\section*{Where does the factor $1/12+5/(8\pi^2)$ in the capacitance of a double-gate film come from?}

\textbf{Question.} I am modelling a thin undoped semiconductor film, of thickness $t$ and permittivity $\varepsilon$, between two identical gate oxides, with the two gates tied together. The electrons occupy the lowest subband, whose two-dimensional density of states is $D$. I want the capacitance per area of the film itself, the one that goes in series with the oxides.

My attempt was to collapse the electrons into a sheet in the middle of the film. That gives two slabs of thickness $t/2$ in parallel, so an inverse capacitance $t/(4\varepsilon)$, which I added to the inverse of the quantum capacitance $q^2D$. The formula I am supposed to reach is instead
\begin{equation*}
\frac{1}{C_{\mathrm{body}}}=\frac{1}{q^2D}+\frac{t}{\varepsilon}\left[\frac{1}{12}+\frac{5}{8\pi^2}\right].
\end{equation*}
How is the bracket derived, and why is it not $1/4$? Where do the factors of 2 for the two gates go? The formula is meant for ``weak electrostatic distortion'': weak compared with what? I would also like to see numbers for an InGaAs film $5$ nm thick between Al$_2$O$_3$ gate oxides.

\section*{Answer}

To add electrons to the film you have to raise its surface potential, for two reasons. The new electrons need empty states, so the Fermi level must move further above the subband edge; this gives $1/(q^2D)$. They also add to the repulsive potential inside the film, which lifts the subband edge relative to the band edge at the walls; this gives the second term. The bracket is the electrons' own potential, in scaled form, averaged over their own distribution. I will derive both terms and then carry the expansion one order further, which turns ``weak'' into an inequality.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The film fills $0<z<t$, is laterally infinite and undoped, and has a constant permittivity $\varepsilon$. Each face carries an oxide of thickness $t_{\mathrm{ox}}$ and permittivity $\varepsilon_{\mathrm{ox}}$. There is no charge in the oxides or at the interfaces.
\item The gates are ideal metals with the same work function and the same voltage $V_G$. We seek the solution that has the mirror symmetry of this structure about $z=t/2$.
\item The film is in equilibrium at temperature $T$ with a grounded contact, which holds the Fermi level $E_F$ fixed.
\item The carriers are electrons in a parabolic, isotropic band of effective mass $m$ and degeneracy $g$ (spin times valley). The walls are hard: the envelope function vanishes at $z=0$ and $z=t$.
\item The electrons interact through their mean electrostatic potential (the Hartree model). Exchange, correlation and image forces are not part of the model.
\item One subband, with edge $E_1$, is occupied, and it is degenerate: $E_F-E_1\gg k_BT$.
\item The distortion is weak: the subband energy is taken to first order in the potential that the electrons produce.
\end{enumerate}

The elementary charge $q$ is positive. Permittivities are absolute, so they include $\varepsilon_0$, and all charges and capacitances are per unit area of the film. The sheet density $n$ counts all electrons in the film. By neutrality the two gates \emph{together} carry the charge $Q=qn$, and each carries $Q/2$. The zero of the electrostatic potential $\phi$ is chosen so that the conduction-band edge in the film is $U(z)=-q\phi(z)$. The surface potential is $\phi_s=\phi(0)=\phi(t)$, and the body capacitance is defined as
\begin{equation}
C_{\mathrm{body}}=\frac{dQ}{d\phi_s}.
\label{eq:def}
\end{equation}

\subsection*{2. Separating the oxides from the film}

Let $\psi(z)$ be the real, normalised envelope function of the occupied subband. The charge density in the film is $-qn\psi^2$, so the Poisson and Schr\"odinger equations are
\begin{equation}
\varepsilon\,\frac{d^2\phi}{dz^2}=qn\,\psi^2,
\qquad
-\frac{\hbar^2}{2m}\frac{d^2\psi}{dz^2}-q\phi\,\psi=E_1\psi .
\label{eq:sp}
\end{equation}
By symmetry $d\phi/dz$ vanishes at $z=t/2$, and each half of the film holds half of the electrons. Integrating the Poisson equation from $0$ to $t/2$ therefore gives
\begin{equation}
-\varepsilon\,\frac{d\phi}{dz}\bigg|_{z=0^+}=\frac{Q}{2}.
\end{equation}
The displacement field is continuous across the uncharged interface and uniform in the uncharged oxide. The voltage across each oxide is thus $Qt_{\mathrm{ox}}/(2\varepsilon_{\mathrm{ox}})$, and
\begin{equation}
V_G=V_0+\phi_s+\frac{Q\,t_{\mathrm{ox}}}{2\varepsilon_{\mathrm{ox}}},
\label{eq:vg}
\end{equation}
where the constant $V_0$ collects the gate work function and the band alignment. Differentiating with respect to $Q$ removes $V_0$ and gives the gate capacitance $C_G=dQ/dV_G$ of both gates together:
\begin{equation}
\frac{1}{C_G}=\frac{1}{2C_{\mathrm{ox}}}+\frac{1}{C_{\mathrm{body}}},
\qquad
C_{\mathrm{ox}}=\frac{\varepsilon_{\mathrm{ox}}}{t_{\mathrm{ox}}}.
\label{eq:series}
\end{equation}
So the quantity defined in \eqref{eq:def} is the one you asked for: it stands in series with the two oxides in parallel.

To find it we need $\phi_s$ as a function of $n$. Measure the subband edge from the band edge at the walls, $-q\phi_s$, and call the result $\mathcal{E}=E_1+q\phi_s$. Rearranged, this definition reads
\begin{equation}
q\phi_s=(E_F-E_1)+\mathcal{E}-E_F .
\label{eq:balance}
\end{equation}
Since $E_F$ is fixed and $dQ=q\,dn$,
\begin{equation}
\frac{1}{C_{\mathrm{body}}}=\frac{1}{q^2}\,\frac{d(E_F-E_1)}{dn}+\frac{1}{q^2}\,\frac{d\mathcal{E}}{dn}.
\label{eq:split}
\end{equation}
The first term describes the filling of the subband and the second its displacement. They add as inverse capacitances because their contributions to $\phi_s$ add at the same charge.

\subsection*{3. Filling the subband}

Motion in the plane of the film is free, with kinetic energy $\hbar^2k^2/(2m)$. The number of states per area with in-plane wave number below $k$ is $g\pi k^2/(2\pi)^2$. Its derivative with respect to the kinetic energy is the constant
\begin{equation}
D=\frac{g\,m}{2\pi\hbar^2}.
\label{eq:dos}
\end{equation}
There is one subband for the whole film, shared by the two gates, so $D$ contains no factor for the number of gates. With Fermi--Dirac occupation,
\begin{equation}
n=\int_{E_1}^{\infty}\frac{D\,dE}{1+e^{(E-E_F)/k_BT}}
=Dk_BT\,\ln\!\left(1+e^{(E_F-E_1)/k_BT}\right).
\end{equation}
Introduce $\theta=n/(Dk_BT)$. Solving for the Fermi level gives $E_F-E_1=k_BT\ln(e^{\theta}-1)$, and therefore
\begin{equation}
\frac{d(E_F-E_1)}{dn}=\frac{1}{D}\,\frac{e^{\theta}}{e^{\theta}-1}
=\frac{1}{D}\left(1+\frac{1}{e^{\theta}-1}\right).
\label{eq:fill}
\end{equation}
The degeneracy of premise 6 amounts to $\theta\gg1$. In that limit $E_F-E_1=n/D$, and the first term of \eqref{eq:split} is $1/(q^2D)$. The relative correction dropped in taking the limit is $1/(e^{\theta}-1)$.

\subsection*{4. The displacement depends on one parameter}

Scale the coordinate, the envelope function and the band edge as
\begin{equation}
x=\frac{z}{t},\qquad
\psi=\frac{\chi(x)}{\sqrt{t}},\qquad
U=-q\phi_s+\frac{q^2nt}{\varepsilon}\,u(x),
\label{eq:scale}
\end{equation}
and define
\begin{equation}
E_0=\frac{\pi^2\hbar^2}{2mt^2},\qquad
w=\frac{\mathcal{E}}{E_0},\qquad
\lambda=\frac{q^2nt}{\varepsilon E_0}.
\label{eq:lambda}
\end{equation}
Here $E_0$ is the ground-state energy of the empty well, and $\lambda$ compares the electrostatic energy scale $q^2nt/\varepsilon$ with it. With primes for derivatives with respect to $x$, the pair \eqref{eq:sp} becomes
\begin{equation}
u''=-\chi^2,
\qquad
-\frac{1}{\pi^2}\chi''+\lambda u\chi=w\chi .
\label{eq:scaled}
\end{equation}
Both $u$ and $\chi$ vanish at $x=0$ and $x=1$, and $\int_0^1\chi^2dx=1$. The surface potential has dropped out, since a uniform shift of the potential moves the level and the walls' band edge together. The eigenvalue $w$ is thus a function of the single parameter $\lambda$, and the chain rule gives $d\mathcal{E}/dn=(q^2t/\varepsilon)\,dw/d\lambda$. For one degenerate subband, \eqref{eq:split} is now
\begin{equation}
\frac{1}{C_{\mathrm{body}}}=\frac{1}{q^2D}+\frac{t}{\varepsilon}\,\frac{dw}{d\lambda}.
\label{eq:general}
\end{equation}
Premise 7 has not been used yet. Your bracket must be the slope $dw/d\lambda$ at $\lambda=0$.

At $\lambda=0$ the eigenfunctions are $\chi_l=\sqrt{2}\sin(l\pi x)$, with eigenvalues $l^2$ for $l=1,2,\dots$ Expand about the ground state:
\begin{equation}
\begin{aligned}
\chi&=\chi_1+\lambda\eta+\lambda^2\zeta+\dots,\\
u&=u_0+\lambda u_1+\dots,\\
w&=1+\lambda w_1+\lambda^2w_2+\dots
\end{aligned}
\end{equation}
Normalisation at first order requires $\int_0^1\chi_1\eta\,dx=0$. Write $L=-\pi^{-2}\,d^2/dx^2-1$, so that $L\chi_l=(l^2-1)\chi_l$. The terms of order $\lambda$ in the Schr\"odinger equation are
\begin{equation}
L\eta+u_0\chi_1=w_1\chi_1 .
\label{eq:first}
\end{equation}
Multiply by $\chi_1$ and integrate. Two integrations by parts move $L$ onto $\chi_1$, without boundary terms because both functions vanish at the walls, and $L\chi_1=0$. What remains is
\begin{equation}
w_1=\int_0^1\chi_1^2\,u_0\,dx\equiv\gamma .
\label{eq:w1}
\end{equation}
The first-order shift can therefore be computed from the undistorted wave function and the potential that it produces.

\subsection*{5. The potential and its average}

At lowest order the Poisson equation is
\begin{equation}
u_0''=-2\sin^2\pi x=-1+\cos2\pi x .
\end{equation}
Integrate once and fix the constant by the symmetry condition $u_0'(1/2)=0$:
\begin{equation}
u_0'=\frac12-x+\frac{\sin2\pi x}{2\pi}.
\label{eq:field}
\end{equation}
Integrate again, with $u_0(0)=0$:
\begin{equation}
u_0=\frac{x(1-x)}{2}+\frac{1-\cos2\pi x}{4\pi^2}.
\label{eq:u0}
\end{equation}
This also vanishes at $x=1$ and is positive in between. The band edge thus bulges upward inside the film, as it must for electrons that repel one another.

All the integrals needed below follow from the cosine moments $a_j=\int_0^1u_0\cos(2\pi jx)\,dx$. The parabola $f=x(1-x)/2$ has the integral $1/12$. For $j\ge1$, two integrations by parts with $f(0)=f(1)=0$, $f'(0)=1/2$, $f'(1)=-1/2$ and constant $f''$ give
\begin{equation}
\int_0^1f\cos(2\pi jx)\,dx=\frac{f'(1)-f'(0)}{(2\pi j)^2}=-\frac{1}{4\pi^2j^2}.
\end{equation}
By the orthogonality of the cosines, the second term of \eqref{eq:u0} contributes $1/(4\pi^2)$ to $a_0$, contributes $-1/(8\pi^2)$ to $a_1$, and contributes nothing to the higher moments. Hence
\begin{equation}
a_0=\frac{1}{12}+\frac{1}{4\pi^2},\qquad
a_1=-\frac{3}{8\pi^2},\qquad
a_j=-\frac{1}{4\pi^2j^2}\quad(j\ge2).
\label{eq:moments}
\end{equation}
Since $\chi_1^2=1-\cos2\pi x$, the average \eqref{eq:w1} is
\begin{equation}
\gamma=a_0-a_1=\frac{1}{12}+\frac{5}{8\pi^2}=0.1467.
\label{eq:gamma}
\end{equation}

\subsection*{6. The result and the factors of 2}

To first order the subband edge lies at $\mathcal{E}=E_0+\gamma q^2nt/\varepsilon$, and \eqref{eq:balance} becomes
\begin{equation}
q\phi_s+E_F=E_0+\frac{n}{D}+\gamma\,\frac{q^2nt}{\varepsilon}.
\label{eq:linear}
\end{equation}
Differentiating with respect to $n$ and dividing by $q^2$ gives your formula:
\begin{equation}
\boxed{\;\frac{1}{C_{\mathrm{body}}}=\frac{1}{q^2D}+\frac{t}{\varepsilon}\left[\frac{1}{12}+\frac{5}{8\pi^2}\right]\;}
\label{eq:result}
\end{equation}
At this order the capacitance is independent of the density. The confinement energy $E_0$ does not appear in it, but it does enter the threshold: combining \eqref{eq:linear} with \eqref{eq:vg} gives
\begin{equation}
Q=C_G\,(V_G-V_T),\qquad V_T=V_0+\frac{E_0-E_F}{q},
\label{eq:threshold}
\end{equation}
where $V_T$ is the gate voltage at which the straight line of the degenerate regime extrapolates to zero charge.

Equation \eqref{eq:result} counts the charge of both gates. If you prefer to work per gate, with charge $Q/2$ and capacitance $C_G/2$, multiply \eqref{eq:series} by 2:
\begin{equation}
\frac{1}{C_G/2}=\frac{1}{C_{\mathrm{ox}}}+\frac{1}{q^2D/2}+\frac{2\gamma t}{\varepsilon}.
\end{equation}
Each gate then sees its own oxide, half of the density of states, and a slab of semiconductor of thickness $2\gamma t=0.293\,t$.

The relative weight of the two terms in \eqref{eq:result} is
\begin{equation}
r=\frac{\gamma q^2Dt}{\varepsilon},\qquad
C_{\mathrm{body}}=\frac{q^2D}{1+r}.
\label{eq:ratio}
\end{equation}
Of an increase in $q\phi_s$, the fraction $1/(1+r)$ goes into filling the subband and the fraction $r/(1+r)$ into lifting it relative to the band edge at the walls. Because $r$ is proportional to $gmt/\varepsilon$, a thinner film or a lighter mass brings $C_{\mathrm{body}}$ closer, in ratio, to $q^2D$.

\subsection*{7. Why the bracket is not $1/4$}

Insert $\chi_1^2=-u_0''$ into \eqref{eq:w1} and integrate by parts. The boundary term vanishes with $u_0$, leaving
\begin{equation}
\gamma=\int_0^1(u_0')^2\,dx .
\label{eq:square}
\end{equation}
By \eqref{eq:scale} the electric field in the film is $(Q/\varepsilon)\,u_0'$, so the field energy per area stored in the film is
\begin{equation}
W=\frac{\varepsilon}{2}\int_0^t\left(\frac{d\phi}{dz}\right)^2dz=\frac{\gamma\,t}{2\varepsilon}\,Q^2 .
\end{equation}
This is the energy of a capacitor of capacitance $\varepsilon/(\gamma t)$. Its derivative $dW/dn=\gamma q^2nt/\varepsilon$ equals the level shift in \eqref{eq:linear}. The factor $1/2$ that prevents double counting of the interaction belongs in $W$ and disappears on differentiation, so there is none in \eqref{eq:result}.

Equation \eqref{eq:square} also gives a second evaluation of $\gamma$. Square \eqref{eq:field} and use $\int_0^1(\tfrac12-x)\sin2\pi x\,dx=1/(2\pi)$. The square of the linear term, the cross term and the square of the sine give, in that order,
\begin{equation}
\gamma=\frac{1}{12}+\frac{1}{2\pi^2}+\frac{1}{8\pi^2},
\end{equation}
in agreement with \eqref{eq:gamma}.

The same integral can be formed for any symmetric distribution of fixed shape. The scaled field $u'$ then falls monotonically from $1/2$ at one wall to $-1/2$ at the other, so $(u')^2\le1/4$ and the integral is at most $1/4$. Your central sheet has $|u'|=1/2$ on both sides and attains this upper bound: its field runs undiminished from each wall to the middle. A uniform distribution has $u'=1/2-x$ and gives $1/12$. In the ground state the field lines end on electrons spread through the film, but more of them reach the middle than for uniform charge. The term $5/(8\pi^2)$ is the excess over the uniform case.

\subsection*{8. How weak the distortion has to be}

The next term of $dw/d\lambda$ answers this. Define the matrix elements $M_l=\int_0^1\chi_l\,u_0\,\chi_1\,dx$. Projecting \eqref{eq:first} on $\chi_l$ with $l\ge2$ gives the first-order change of the wave function,
\begin{equation}
\eta=-\sum_{l\ge2}\frac{M_l}{l^2-1}\,\chi_l .
\label{eq:eta}
\end{equation}
The change of the density, $2\chi_1\eta$, produces the correction $u_1$ to the potential. The Poisson equation at order $\lambda$ and the Schr\"odinger equation at order $\lambda^2$ are
\begin{equation}
u_1''=-2\chi_1\eta,\qquad
L\zeta+u_0\eta+u_1\chi_1=w_1\eta+w_2\chi_1 .
\end{equation}
Projecting the second on $\chi_1$ removes the terms in $\zeta$ and $w_1$:
\begin{equation}
w_2=\int_0^1\chi_1u_0\eta\,dx+\int_0^1\chi_1^2u_1\,dx .
\end{equation}
There is no need to solve for $u_1$. Both $u_0$ and $u_1$ vanish at the walls, so
\begin{equation}
\int_0^1\chi_1^2u_1\,dx=-\int_0^1u_0''u_1\,dx=-\int_0^1u_0u_1''\,dx=2\int_0^1\chi_1u_0\eta\,dx .
\end{equation}
Self-consistency therefore triples the second-order shift that a fixed potential $u_0$ would cause. With \eqref{eq:eta},
\begin{equation}
w_2=-3S,\qquad S=\sum_{l\ge2}\frac{M_l^2}{l^2-1}.
\end{equation}

For even $l$ the element $M_l$ vanishes, because $\chi_l$ is then odd about $x=1/2$ while $u_0\chi_1$ is even. For $l=2j+1$ we have $\chi_l\chi_1=\cos(2\pi jx)-\cos(2\pi(j+1)x)$, so that $M_{2j+1}=a_j-a_{j+1}$. The moments \eqref{eq:moments} give
\begin{equation}
M_3=-\frac{5}{16\pi^2},\qquad
M_{2j+1}=-\frac{2j+1}{4\pi^2j^2(j+1)^2}\quad(j\ge2).
\end{equation}
With $l^2-1=4j(j+1)$ the sum is
\begin{equation}
S=\frac18\left(\frac{5}{16\pi^2}\right)^2+\frac{1}{64\pi^4}\sum_{j\ge2}\frac{(2j+1)^2}{j^5(j+1)^5}=1.259 \times 10^{-4}.
\end{equation}
Thus $dw/d\lambda=\gamma-6S\lambda+\dots$, and \eqref{eq:general} becomes
\begin{equation}
\frac{1}{C_{\mathrm{body}}}=\frac{1}{q^2D}+\frac{\gamma t}{\varepsilon}\left[1-\frac{6S}{\gamma}\,\lambda+O(\lambda^2)\right],
\qquad \frac{6S}{\gamma}=0.00515.
\label{eq:next}
\end{equation}
The sign can be read from the wave function. Since $M_3<0$, the state $\chi_3$ enters \eqref{eq:eta} with a positive coefficient. It opposes $\chi_1$ in the middle and reinforces it near the walls, so the charge moves toward the gates and the capacitance rises.

Weak distortion means $6S\lambda/\gamma\ll1$. This is less restrictive than $\lambda\ll1$: at $\lambda=1$ the correction in \eqref{eq:next} is still below one per cent of the electrostatic term. By \eqref{eq:lambda}, $\lambda$ is proportional to $mnt^3/\varepsilon$, so at a given density doubling the thickness multiplies the relative correction $6S\lambda/\gamma$ by 8.

\subsection*{9. When one subband is enough}

The second subband lies in the same potential. The argument that led to \eqref{eq:w1}, applied to $\chi_2^2=1-\cos4\pi x$, gives its scaled energy as $4+\lambda(a_0-a_2)$. Subtracting $1+\lambda(a_0-a_1)$ yields, to first order,
\begin{equation}
E_2-E_1=E_0\left(3-\frac{5\lambda}{16\pi^2}\right).
\label{eq:gap}
\end{equation}
The spacing shrinks with density, because $\chi_2$ has a node where the potential is highest. At zero temperature the second subband starts to fill when $n/D$ equals this spacing. Solving that linear equation for the density gives
\begin{equation}
n_2=\frac{3DE_0}{1+5q^2Dt/(16\pi^2\varepsilon)}.
\label{eq:onset}
\end{equation}
At finite temperature the occupation of its lowest state is less than $e^{-(E_2-E_F)/k_BT}$. Within the model of premises 1 to 5, the conditions for \eqref{eq:result} are therefore
\begin{equation}
\frac{n}{D}\gg k_BT,\qquad
E_2-E_1-\frac{n}{D}\gg k_BT,\qquad
\frac{6S}{\gamma}\,\lambda\ll1 .
\label{eq:conditions}
\end{equation}

\subsection*{10. Numbers for your stack}

Represent the InGaAs by a hard-wall model film with $t=5$ nm and these assumed parameters: $m=0.05\,m_e$, where $m_e$ is the free-electron mass, $\varepsilon=14\,\varepsilon_0$, and $g=2$ (two spins, one valley). Each oxide has an assumed thickness of $2$ nm. For its permittivity the model adopts the compiled static value for bulk Al$_2$O$_3$ (corundum) along the $c$ axis, $\varepsilon_{\mathrm{ox}}=11.614\,\varepsilon_0$ (Stokey 2021). The results are those of this model stack. Take $T=300$ K and $n=4.0 \times 10^{12}\ \mathrm{cm^{-2}}$.

First check the conditions \eqref{eq:conditions}. Equations \eqref{eq:dos} and \eqref{eq:lambda} give
\begin{equation}
D=2.09 \times 10^{13}\ \mathrm{eV^{-1}cm^{-2}},\qquad
E_0=301\ \mathrm{meV},\qquad
\lambda=0.859.
\end{equation}
The Fermi level lies $n/D=192$ meV above the subband edge, so $\theta=7.41$, and the thermal correction in \eqref{eq:fill} is $0.061$\,\% of the filling term. The subband spacing \eqref{eq:gap} is $894$ meV, which leaves the second subband $27\,k_BT$ above the Fermi level; by \eqref{eq:onset} it would start to fill at $n_2=1.81 \times 10^{13}\ \mathrm{cm^{-2}}$. The distortion correction in \eqref{eq:next} is $0.44$\,\% of the electrostatic term. The thermal and distortion corrections each change $1/C_{\mathrm{body}}$ by less than one part in a thousand.

The sheet density $n$ is varied in the figure, which shows $C_{\mathrm{body}}$ of this film at $t=5$ nm and $T=300$ K with both the thermal correction in \eqref{eq:fill} and the distortion correction in \eqref{eq:next} kept. Near and below $n=Dk_BT=5.4 \times 10^{11}\ \mathrm{cm^{-2}}$ the subband is not degenerate, and the capacitance falls well short of \eqref{eq:result}. At higher density it levels off at the value given by \eqref{eq:result}, between your central-sheet estimate and $q^2D$, and the distortion barely tilts this plateau.

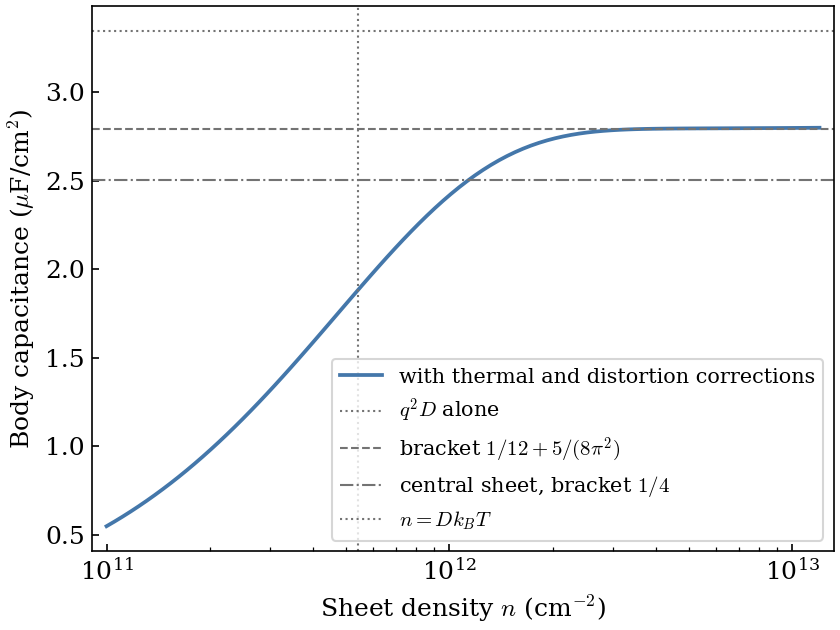

The table lists the three series elements. The voltage on each is $Q$ divided by its capacitance, and the share is its fraction of $1/C_G$.

\begin{center}
\begin{tabular}{lccc}
\hline
Element & Capacitance ($\mu$F/cm$^2$) & Voltage (mV) & Share (\%)\\
\hline
Filling, $q^2D$ & $3.35$ & $191.5$ & $65.6$\\
Film electrostatics, $\varepsilon/(\gamma t)$ & $16.9$ & $37.9$ & $13.0$\\
Both oxides, $2C_{\mathrm{ox}}$ & $10.3$ & $62.3$ & $21.4$\\
\hline
\end{tabular}
\end{center}

Filling the subband takes more than half of the gate overdrive, which by \eqref{eq:threshold} is $V_G-V_T=292$ mV. The ratio \eqref{eq:ratio} is $r=0.198$, so $q^2D$ alone would overestimate the body capacitance by $20$\,\%. Your central sheet would give $2.50\ \mu\mathrm{F/cm^2}$, which is $10$\,\% too low. With the charge of both gates counted, \eqref{eq:result} and \eqref{eq:series} give
\begin{equation}
C_{\mathrm{body}}=2.79\ \mu\mathrm{F/cm^2},\qquad
C_G=2.20\ \mu\mathrm{F/cm^2}.
\end{equation}